# GaP on Si(001): the ideal interface field and the film that does not keep it

**Question.** A GaP film of thickness $d=$ 20 nm lies on Si(001) at 300 K. What mean field and what voltage drop belong to it?

**Conventions.** The axis $z$ runs from silicon into GaP. A positive field $F$ points along $+z$, and the drop is $U=\phi(0)-\phi(d)=Fd$. The elementary charge is $e>0$, and $\varepsilon=\varepsilon_r\varepsilon_0$. All fields except $F_m$ are averages over the interface plane and over one period of the atomic planes; $F_m$ is averaged over the plane only.

**Inputs.** I take $\varepsilon_r=$ 11.1 (compiled value, Ioffe Institute) and a gap $E_g=$ 2.27 eV (compiled value, Wing 2021). The in-plane lattice parameter $a=$ 0.54 nm is assumed, so the fields and drops below belong to this model film. I treat GaP as a linear dielectric with equally spaced (001) planes. Silicon is field free, and the outer face of the film carries the charge that makes the whole stack neutral.

## Attempt: WRONG, kept for its error

I let the first plane of the film be pure phosphorus. Each atom has four bonds and shares its valence electrons equally among them. Silicon gives 1 electron per bond, gallium 3/4 and phosphorus 5/4. A filled bond holds 2 electrons.

A filled Si–P bond therefore has the net charge

$$e\left(1+\tfrac54-2\right)=+\tfrac{e}{4}.$$

Each interface phosphorus atom has two such bonds, which gives $+e/2$ per atom. The area per atom in a (001) plane is $a^2/2$, so

$$\sigma_0=\frac{e/2}{a^2/2}=\frac{e}{a^2}. \tag{1}$$

Now I write for the grown film:

$$\sigma_{\text{film}}=\sigma_0 . \tag{2}$$

Gauss's law with a field-free silicon side gives

$$F_0=\frac{\sigma_0}{\varepsilon}=\frac{e}{\varepsilon a^2}. \tag{3}$$

The number is 5.59 V/nm. Over the full film the drop is $U_0=F_0d=$ 112 V.

**Wrong answer:** the grown film has a mean field of 5.59 V/nm and a drop of 112 V.

## The symptom

I compare $eU_0$ with the gap. The field points away from silicon, so the electron energy $-e\phi$ rises toward the outer face. There the valence band edge lies higher than at the interface by $eU_0=$ 112 eV. The conduction band edge at the interface lies only $E_g=$ 2.27 eV above the valence band edge at the same place.

The filled valence states at the outer face thus lie above empty conduction states at the interface. An electron that moves from the first to the second lowers the energy. The attempt assumed a film without mobile charge, and its own answer contradicts that assumption in equilibrium.

The thickness at which the overlap begins is

$$d_c=\frac{E_g}{eF_0}=\frac{\varepsilon a^2E_g}{e^2}. \tag{4}$$

It is 0.406 nm, less than one lattice parameter of the model.

## The faulty line

The faulty line is (2). Equation (1) counts the charge of an abrupt plane with every bond filled and no carriers added. Equation (3) is Gauss's law for that charge. Line (2) carries the ideal charge over to a film in which atoms may have mixed during growth and carriers may have moved. Both processes can change the charge that enters Gauss's law, so I have to count them first.

## Mended derivation, part 1: atomic mixing

I let the first plane contain a fraction $x$ of phosphorus and a fraction $1-x$ of silicon, mixed uniformly. The plane below is silicon and the plane above is gallium. The case $x=1$ is the abrupt phosphorus-first junction, and $x=0$ is the abrupt gallium-first junction.

Every atom of the mixed plane has two bonds down to silicon and two bonds up to gallium:

- A phosphorus atom contributes $2\times(+e/4)$ from its Si–P bonds. Its P–Ga bonds are neutral, because $5/4+3/4=2$.
- A silicon atom contributes nothing from its Si–Si bonds. Its two Si–Ga bonds contribute $2\times(-e/4)$, because $1+3/4-2=-1/4$.

The mean charge per atom of the plane is

$$q(x)=\frac e2x-\frac e2(1-x)=e\left(x-\tfrac12\right).$$

Division by $a^2/2$ gives the charge density and the field at fixed charge:

$$\sigma(x)=(2x-1)\frac{e}{a^2},\qquad F(x)=(2x-1)F_0. \tag{5}$$

At $x=1/2$ the charge and the mean field vanish. The atoms alone have then removed the ideal field.

**Check by planes.** I now give each atom half of the electrons in its four filled bonds, hence 4 electrons. The core charges 4, 3 and 5 of Si, Ga and P leave net charges $0$, $-e$ and $+e$. The planes of the film then carry, per atom, $xe,-e,+e,-e,\dots$ With $2/a^2$ atoms per area, the field in the gap after plane $m$ is

$$F_m=\frac{2e}{\varepsilon a^2}\left[x+\sum_{j=1}^{m}(-1)^j\right],\qquad m=0,1,2,\dots$$

The bracket alternates between $x$ and $x-1$. Its mean over two equal gaps is $x-1/2$, and the mean field is again (5). At $x=1/2$ the two fields are equal and opposite, so the potential returns to its value after every pair of gaps and does not grow with thickness.

The mirrored plane works as well. With a fraction $y$ of gallium in silicon, followed by phosphorus, all signs reverse and the charge per atom is $e(1/2-y)$. It vanishes at $y=1/2$.

## Mended derivation, part 2: free carriers

Let $s=\lvert 2x-1\rvert$ be the fraction of the ideal charge that mixing has left. For $x>1/2$ I let $n$ electrons per area move from the valence band at the outer face to the conduction band at the interface. For $x<1/2$ the two faces exchange roles.

The premises of this step are:

- The transferred electrons and the holes they leave are thin sheets at the two faces.
- Their confinement energy, filling energy and entropy are left out.
- The band edges of GaP are the only levels that exchange electrons.

The interface charge falls in magnitude from $se/a^2$ to $se/a^2-en$. The energy per area is the field energy plus the cost of lifting $n$ electrons across the gap:

$$w(n)=\frac{d}{2\varepsilon}\left(\frac{se}{a^2}-en\right)^2+nE_g. \tag{6}$$

Its derivative is

$$\frac{dw}{dn}=-\frac{ed}{\varepsilon}\left(\frac{se}{a^2}-en\right)+E_g,$$

and its second derivative $e^2d/\varepsilon$ is positive. The stationary point is therefore the minimum, provided that it lies at $n\ge0$. Otherwise the minimum is at $n=0$. With (4),

$$n=\frac{1}{a^2}\max\left(0,\;s-\frac{d_c}{d}\right). \tag{7}$$

When carriers have moved, the vanishing derivative says that the remaining drop times $e$ equals $E_g$. Both cases together give the mended result:

$$\lvert U\rvert=\min\left(sF_0d,\;\frac{E_g}{e}\right),\qquad \lvert F\rvert=\frac{\lvert U\rvert}{d}. \tag{8}$$

Mixing sets $s$. Carriers cap whatever drop the mixing leaves.

Each equilibrium drop rises in proportion to $d$ and then stays flat at $E_g/e=$ 2.27 V, and the bend moves to thicker films as $x$ approaches 1/2. The curves show (8) for $x=1$, 0.6 and 0.505, with $a=$ 0.54 nm, $\varepsilon_r=$ 11.1 and $E_g=$ 2.27 eV held fixed. The drop $F_0d$ of the attempt coincides with the curve for $x=1$ up to $d_c=$ 0.406 nm and keeps rising beyond it.

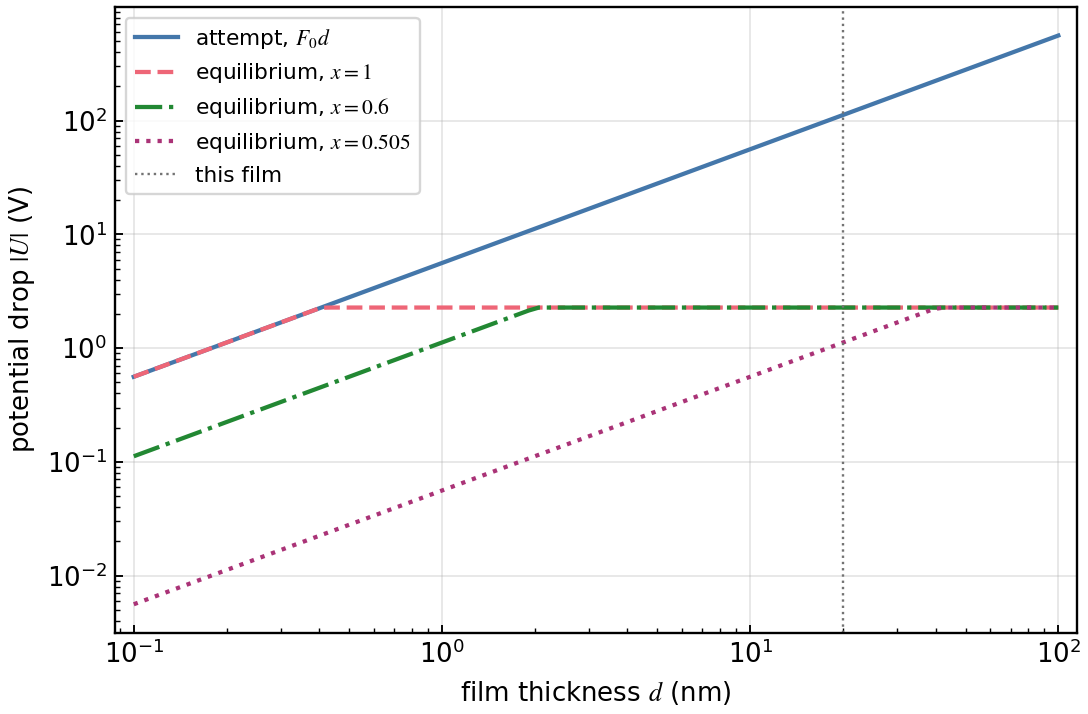

If another pair of levels at the two faces allows the transfer at a cost $\Delta$ with $0<\Delta<E_g$ and has enough states for all the transferred electrons, then $\Delta$ replaces $E_g$ in (6), and the cap falls to $\Delta/e$. Such levels in silicon or at the outer surface can thus lower the cap within the same sheet model.

## Size of the error in this film

The table applies (5), (7) and (8) to the film of 20 nm. The second column is the drop at fixed charge, before carriers move.

| $x$ | drop at fixed charge (V) | carriers moved (nm⁻²) | equilibrium drop (V) |
|---|---|---|---|
| 1/2 | 0 | 0 | 0 |
| 0.505 | 1.12 | 0 | 1.12 |
| 0.6 | 22.4 | 0.616 | 2.27 |
| 1 | 112 | 3.36 | 2.27 |

**Half-mixed plane.** The mended field is zero, so the whole 112 V of the attempt is error.

**Abrupt plane with mobile carriers.** The mended drop is 2.27 V and the mean field is 0.114 V/nm. The attempt overstates both by the factor

$$\frac{U_0}{E_g/e}=\frac{d}{d_c},$$

which is 49.3 here. The drop is too large by 110 V. The carriers that make the difference amount to 0.490 electrons per interface atom, against the 1/2 that would cancel the ideal charge entirely.

**Energy.** With the ideal charge frozen in, (6) at $s=1$ and $n=0$ gives $eU_0/4$ per interface atom, or 28.0 eV. After the transfer the energy, including the cost of the carriers, is 1.12 eV per interface atom. The wrong answer describes a state that far above the minimum.

**Composition window.** Mixing alone keeps the film free of transferred carriers if $sF_0d\le E_g/e$, that is,

$$\left\lvert x-\tfrac12\right\rvert\le\frac{d_c}{2d}. \tag{9}$$

For this film the right-hand side is 0.0102. A plane outside the window still has less than the ideal charge if $0<x<1$, and carriers take up the part that exceeds the cap.

**Thickness test.** Doubling $d$ doubles the drop in the wrong answer. In (8) the drop of an abrupt film with $d>d_c$ stays at $E_g/e$, and its mean field halves. The ideal value $e/(\varepsilon a^2)$ therefore belongs to the abrupt, carrier-free junction. For the grown film I enter the mixed composition in (5) and then apply the cap in (8).